\section*{Statement and conventions}

The quasi-harmonic Green--Kubo (QHGK) formula gives the lattice thermal conductivity $\kappa$ along $x$ of a solid in a periodic cell of volume $V$ at temperature $T$:
\begin{equation}
\kappa=\frac1V\sum_{nm}c_{nm}\,|v_{nm}|^2\,
\frac{\gamma_n+\gamma_m}{(\gamma_n+\gamma_m)^2+(\omega_n-\omega_m)^2},
\qquad
c_{nm}=\frac{\hbar(\omega_n+\omega_m)^2}{4T}\,\frac{f_n-f_m}{\omega_m-\omega_n}.
\label{qhgk}
\end{equation}
Here $\omega_n>0$ are the angular frequencies of the normal modes, $f_n=1/(e^{\beta\hbar\omega_n}-1)$ with $\beta=1/(k_BT)$, and $\gamma_n$ is the decay rate of the mode \emph{amplitude}. The energy of a mode then decays at the rate $2\gamma_n$, and its lifetime is $\tau_n=1/(2\gamma_n)$. The velocity matrix $v_{nm}$ is defined in Eq.~\eqref{v}. For $\omega_n=\omega_m$ the quotient in $c_{nm}$ means its limit, $-\partial f/\partial\omega$.

\section*{Premises}

\begin{enumerate}
\item Atoms oscillate about fixed equilibrium positions, and the energy flux is that of the harmonic Hamiltonian.
\item The conductivity follows from the Green--Kubo formula with the Kubo-transformed flux correlation.
\item Flux terms that create or destroy two quanta are dropped.
\item Four-operator averages factorise by Wick's theorem. Thermal weights and evolution in imaginary time are harmonic.
\item For $t\ge0$ the amplitudes evolve in correlation functions as $a_n(t)\sim e^{-i\omega_nt-\gamma_nt}$, without mixing between modes.
\item Uniform translations, which have zero frequency, are removed from the mode sums.
\end{enumerate}

\section*{Step 1: the harmonic energy flux}

Let $i$ number the Cartesian coordinates of all atoms, with masses $M_i$, displacements $u_i$ and symmetric force constants $\Phi_{ij}$. Let $R_i$ be the equilibrium $x$ position of the atom to which $i$ belongs. Assign to each coordinate the energy
\begin{equation}
\varepsilon_i=\tfrac12M_i\dot u_i^2+\tfrac12\sum_ju_i\Phi_{ij}u_j .
\end{equation}
With $M_i\ddot u_i=-\sum_j\Phi_{ij}u_j$, its rate of change is
\begin{equation}
\dot\varepsilon_i=\tfrac12\sum_j\left(u_i\Phi_{ij}\dot u_j-\dot u_i\Phi_{ij}u_j\right).
\end{equation}
The flux density is $J=V^{-1}\sum_iR_i\dot\varepsilon_i$. Exchanging the labels in the second term gives
\begin{equation}
VJ=\tfrac12\sum_{ij}(R_i-R_j)\,u_i\Phi_{ij}\dot u_j .
\label{flux}
\end{equation}
This form contains differences of positions, so in a periodic cell $R_i-R_j$ is taken between the interacting images. Coordinates of the same atom have $R_i-R_j=0$. The remaining products $u_i\dot u_j$ belong to different atoms and commute, so the expression also holds for operators.

Define the dynamical matrix $D_{ij}=\Phi_{ij}/\sqrt{M_iM_j}$ and the real antisymmetric matrix $A_{ij}=(R_i-R_j)D_{ij}$. Choose real orthonormal eigenvectors with $De_n=\omega_n^2e_n$. In normal coordinates $Q_n$ and momenta $P_n$,
\begin{equation}
VJ=\tfrac12\sum_{nm}A_{nm}Q_nP_m,\qquad A_{nm}=e_n^{T}Ae_m=-A_{mn}.
\end{equation}

\section*{Step 2: ladder operators}

Insert
\begin{equation}
Q_n=\sqrt{\frac{\hbar}{2\omega_n}}\,(a_n+a_n^\dagger),\qquad
P_n=-i\sqrt{\frac{\hbar\omega_n}{2}}\,(a_n-a_n^\dagger).
\end{equation}
Because $A_{nn}=0$, operators of different modes meet in every term and commute. The terms that conserve the number of quanta are
\begin{equation}
-\frac{i\hbar}{4}\sum_{nm}A_{nm}\sqrt{\frac{\omega_m}{\omega_n}}
\left(a_n^\dagger a_m-a_m^\dagger a_n\right).
\end{equation}
Exchange $n$ and $m$ in the second part and use $A_{mn}=-A_{nm}$. The square roots then add to $(\omega_n+\omega_m)/\sqrt{\omega_n\omega_m}$. With the Hermitian velocity matrix
\begin{equation}
v_{nm}=\frac{-i\,A_{nm}}{2\sqrt{\omega_n\omega_m}}
\label{v}
\end{equation}
the flux becomes
\begin{equation}
VJ=\sum_{nm}\frac{\hbar(\omega_n+\omega_m)}{2}\,v_{nm}\,a_n^\dagger a_m .
\label{resonant}
\end{equation}
The same algebra gives the terms dropped by premise 3:
\begin{equation}
\sum_{nm}\frac{\hbar(\omega_m-\omega_n)}{4}\,v_{nm}\left(a_na_m-a_n^\dagger a_m^\dagger\right).
\end{equation}
They vanish for pairs of equal frequency. For other pairs they oscillate at the sum frequency $\omega_n+\omega_m$.

\section*{Step 3: Wick factorisation}

The Green--Kubo formula reads
\begin{equation}
\kappa=\frac{V}{k_BT^2}\int_0^\infty\!dt\int_0^1\!du\,
\left\langle e^{u\beta H}Je^{-u\beta H}\,J(t)\right\rangle .
\label{gk}
\end{equation}
With the harmonic $H$ in the exponentials,
\begin{equation}
e^{u\beta H}a_n^\dagger a_me^{-u\beta H}=e^{u\beta\hbar(\omega_n-\omega_m)}a_n^\dagger a_m .
\end{equation}
Wick's theorem gives
\begin{equation}
\langle a_n^\dagger a_m\,a_k^\dagger(t)a_l(t)\rangle
=\langle a_n^\dagger a_m\rangle\langle a_k^\dagger(t) a_l(t)\rangle
+\langle a_n^\dagger a_l(t)\rangle\langle a_ma_k^\dagger(t)\rangle .
\end{equation}
The first product requires $n=m$ and $k=l$, where $v_{nn}=v_{kk}=0$, so it does not contribute. The second requires $l=n$ and $k=m$. By premise 5 its factors are
\begin{equation}
\langle a_n^\dagger a_n(t)\rangle=f_ne^{-i\omega_nt-\gamma_nt},\qquad
\langle a_ma_m^\dagger(t)\rangle=(f_m+1)e^{i\omega_mt-\gamma_mt}.
\end{equation}
The velocity factors combine to $v_{nm}v_{mn}=|v_{nm}|^2$.

\section*{Step 4: the two integrals}

The integral over $u$ carries the thermal weights:
\begin{equation}
f_n(f_m+1)\int_0^1e^{u\beta\hbar(\omega_n-\omega_m)}du
=\frac{f_n(f_m+1)\left[e^{\beta\hbar(\omega_n-\omega_m)}-1\right]}{\beta\hbar(\omega_n-\omega_m)} .
\end{equation}
Since $f+1=e^{\beta\hbar\omega}f$ for each mode, the numerator is $(f_n+1)f_m-f_n(f_m+1)=f_m-f_n$. The result is
\begin{equation}
\frac{k_BT}{\hbar}\,\frac{f_n-f_m}{\omega_m-\omega_n}.
\label{weight}
\end{equation}

The time integral is
\begin{equation}
\int_0^\infty e^{-(\gamma_n+\gamma_m)t-i(\omega_n-\omega_m)t}dt
=\frac{(\gamma_n+\gamma_m)-i(\omega_n-\omega_m)}{(\gamma_n+\gamma_m)^2+(\omega_n-\omega_m)^2}.
\end{equation}
Its imaginary part changes sign when $n$ and $m$ are exchanged. All other factors are symmetric, so this part cancels in the double sum.

Collecting the prefactors for one ordered pair gives
\begin{equation}
\frac{V}{k_BT^2}\cdot\frac1{V^2}\cdot\frac{\hbar^2(\omega_n+\omega_m)^2}{4}|v_{nm}|^2
\cdot\frac{k_BT}{\hbar}\frac{f_n-f_m}{\omega_m-\omega_n}
=\frac1Vc_{nm}|v_{nm}|^2 .
\end{equation}
Multiplication by the real part of the time integral and summation over $n$ and $m$ yield Eq.~\eqref{qhgk}.

\section*{Step 5: a crystal and the relaxation-time value}

In a crystalline supercell, travelling waves are combinations of real modes of equal frequency. Let $U$ be the unitary matrix of such a change of basis. Then $v$ becomes $U^\dagger vU$. If the mixed modes also share one $\gamma$, each block of equal weights enters Eq.~\eqref{qhgk} through $\sum|v_{nm}|^2$, which a unitary change preserves. The conductivity is therefore the same in both bases.

Write the Bloch modes as $e_i\propto e^{iqR_i}w_{s}$, where $w_s$ is a normalised vector over the coordinates of one primitive cell, $s$ is the branch and $q$ is the $x$ component of the wavevector. The other components are held fixed. With $D(q)$ formed using phases $e^{-iq(R_i-R_j)}$, differentiation produces $-i(R_i-R_j)$, so
\begin{equation}
v_{ss'}(q)=\frac{w_s^\dagger\,[\partial D(q)/\partial q]\,w_{s'}}{2\sqrt{\omega_s\omega_{s'}}} .
\label{bloch}
\end{equation}
Translation symmetry removes elements between different wavevectors. For $s=s'$ the Hellmann--Feynman theorem gives $v_{ss}=(\partial\omega_s^2/\partial q)/(2\omega_s)=\partial\omega_s/\partial q$, the group velocity.

The diagonal terms of Eq.~\eqref{qhgk} become
\begin{equation}
\kappa_{\rm RTA}=\frac1V\sum_{\mathbf q s}C_{\mathbf q s}\,v_{\mathbf q s}^2\,\tau_{\mathbf q s},
\qquad
C=\frac{\hbar\omega^2}{T}\left(-\frac{\partial f}{\partial\omega}\right)
=k_B\frac{x^2e^x}{(e^x-1)^2},\quad x=\beta\hbar\omega .
\label{rta}
\end{equation}
This is the Boltzmann result in the relaxation-time approximation (RTA). If all $\gamma$ are scaled down together at fixed cell size, the diagonal terms grow as $1/\gamma$. Terms between branches of different frequency decrease as $\gamma$. For nondegenerate branches with at least one nonzero group velocity, the ratio $\kappa/\kappa_{\rm RTA}$ tends to one.

The real modes of a wave pair $\pm q$ show where this conductivity sits in a supercell calculation. The travelling waves have velocities $v$ and $-v$. The cosine and sine modes have the matrix
\begin{equation}
\begin{pmatrix}0&-iv\\ iv&0\end{pmatrix}.
\label{real}
\end{equation}
Its diagonal is zero, so a sum restricted to $n=m$ in the real basis gives zero. The two off-diagonal elements restore the RTA contribution.

\section*{Step 6: the Allen--Feldman limit}

For a disordered solid, first let the volume grow until the spectrum is continuous, and then let $\gamma\to0$. Assume that the sum over $m$ of $|v_{nm}|^2$ defines a smooth function of $\omega_m$ near $\omega_n$. The Lorentzian has area $\pi$ and tends to $\pi\delta(\omega_n-\omega_m)$. Hence
\begin{equation}
\kappa_{\rm AF}=\frac1V\sum_nC_n\mathcal D_n,\qquad
\mathcal D_n=\pi\sum_m|v_{nm}|^2\delta(\omega_n-\omega_m),
\end{equation}
with mode diffusivities $\mathcal D_n$. The order of limits matters: at fixed volume, pairs of unequal frequency give terms proportional to $\gamma$, as in Step 5.

\section*{Numerical illustration: a silicon model supercell}

\textbf{Model.} Represent silicon by parallel chains of equal atoms that move along $x$, with two atoms per period. Neighbours are joined alternately by springs $K_1$ and $K_2$, with assumed spacings $b_1=$ 0.1 nm and $b_2=$ 0.2 nm. The period is $L=b_1+b_2$, and each chain has an assumed cross-section $S=$ 0.13 nm$^2$. Also assume $K_1b_1=K_2b_2$, so that a uniform stretch exerts no net force on an atom. The supercell of one chain has $N=$ 20 periods, so $V=NLS$, and $T=$ 300 K.

Set $\Omega^2=(K_1+K_2)/M$, $p_1=K_1/(K_1+K_2)=b_2/L$ and $p_2=b_1/L$. The Bloch matrix is
\begin{equation}
D(q)=\Omega^2\begin{pmatrix}1&-z\\-z^*&1\end{pmatrix},\qquad
z=p_1e^{iqb_1}+p_2e^{-iqb_2}.
\end{equation}
With $\phi=qL=2\pi k/N$ and $\sigma=|z|$, its eigenvalues give
\begin{equation}
\omega_\mp=\Omega y_\mp,\qquad y_\mp=\sqrt{1\mp\sigma},\qquad
\sigma^2=1-4p_1p_2\sin^2(\phi/2).
\end{equation}
Differentiation gives the group velocities
\begin{equation}
v_\mp=\pm\,\Omega L\,\frac{p_1p_2\sin\phi}{2\sigma y_\mp}.
\end{equation}
The eigenvectors are $w_\mp=(1,\pm z^*/\sigma)^T/\sqrt2$. Thus $|w_-^\dagger(\partial D/\partial q)w_+|=\Omega^2|{\rm Im}(z^*\partial z/\partial q)|/\sigma$, and for $p_1>p_2$
\begin{equation}
|v_{-+}|=\Omega L\,\frac{p_1p_2(p_1-p_2)(1-\cos\phi)}{2\sigma\sqrt{y_-y_+}} .
\end{equation}
At $k=0$ the condition $K_1b_1=K_2b_2$ makes $\partial D/\partial q$ vanish, so the sums run over $k=1,\dots,N-1$.

\textbf{Inputs from silicon.} The highest model frequency is $\sqrt2\,\Omega$. Set it equal to the compiled TO frequency of silicon, 517 cm$^{-1}$ at 300 K (Ioffe Institute). This gives $\Omega=$ 68.9 ps$^{-1}$. Assume one damping rate $\gamma$ for all modes, and choose it so that Eq.~\eqref{rta} reproduces the compiled conductivity of silicon, 130 W/(m K) (Ioffe Institute, temperature not stated):
\begin{equation}
\gamma=\frac{1}{2\kappa_{\rm RTA}NLS}\sum_{k=1}^{N-1}\left(C_-v_-^2+C_+v_+^2\right).
\end{equation}
The model value is $\gamma=$ 0.0416 ps$^{-1}$, or $\tau=1/(2\gamma)=$ 12.0 ps.

\textbf{QHGK sum.} The diagonal Bloch terms return $\kappa_{\rm RTA}$. The two orderings of each branch pair add
\begin{equation}
\Delta\kappa=\frac{1}{NLS}\sum_{k=1}^{N-1}2c_{-+}|v_{-+}|^2
\frac{2\gamma}{4\gamma^2+(\omega_+-\omega_-)^2}.
\end{equation}
The smallest branch separation occurs at $\phi=\pi$, where $\sigma$ is smallest, and equals 23.3 ps$^{-1}$. The Lorentzian width $2\gamma$ is 0.0832 ps$^{-1}$. The sum gives $\Delta\kappa=$ 3.22 × 10⁻⁴ W/(m K), and therefore
\begin{equation}
\kappa_{\rm QHGK}=\kappa_{\rm RTA}+\Delta\kappa .
\end{equation}
The total is 130.00 W/(m K). The fractional difference from the RTA value is 2.47 × 10⁻⁶, so the model supercell recovers the RTA conductivity to better than one part in ten thousand.

The diagonal contribution falls with increasing $\gamma$, while the contribution between branches rises but remains the smaller of the two over the range shown. Both are plotted for the model supercell with $N=$ 20 periods at $T=$ 300 K, with the mode frequencies and velocities held fixed and one damping rate $\gamma$ common to all modes. The vertical line marks the fitted value, $\gamma=$ 0.0416 ps$^{-1}$.

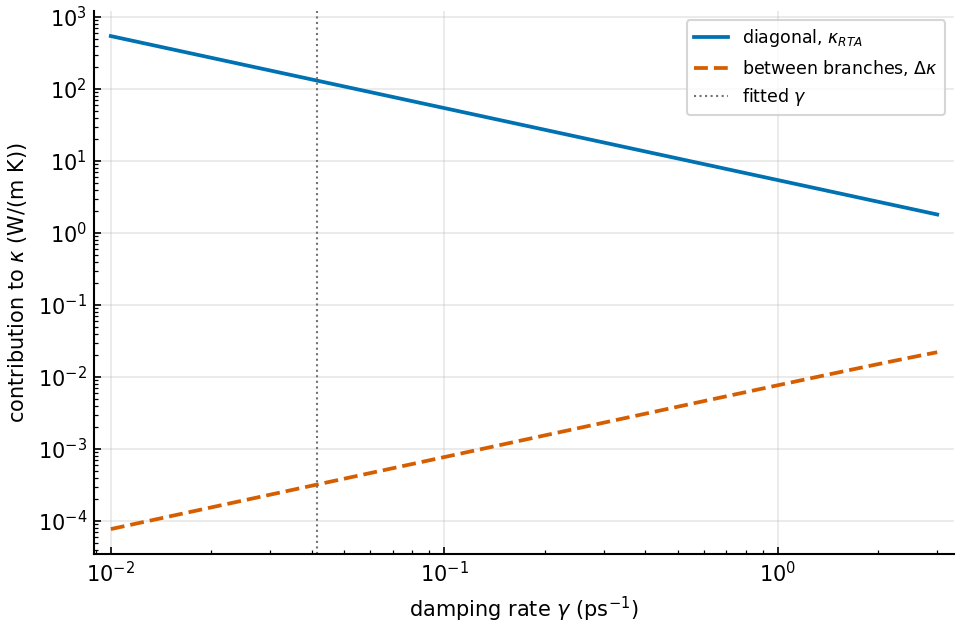

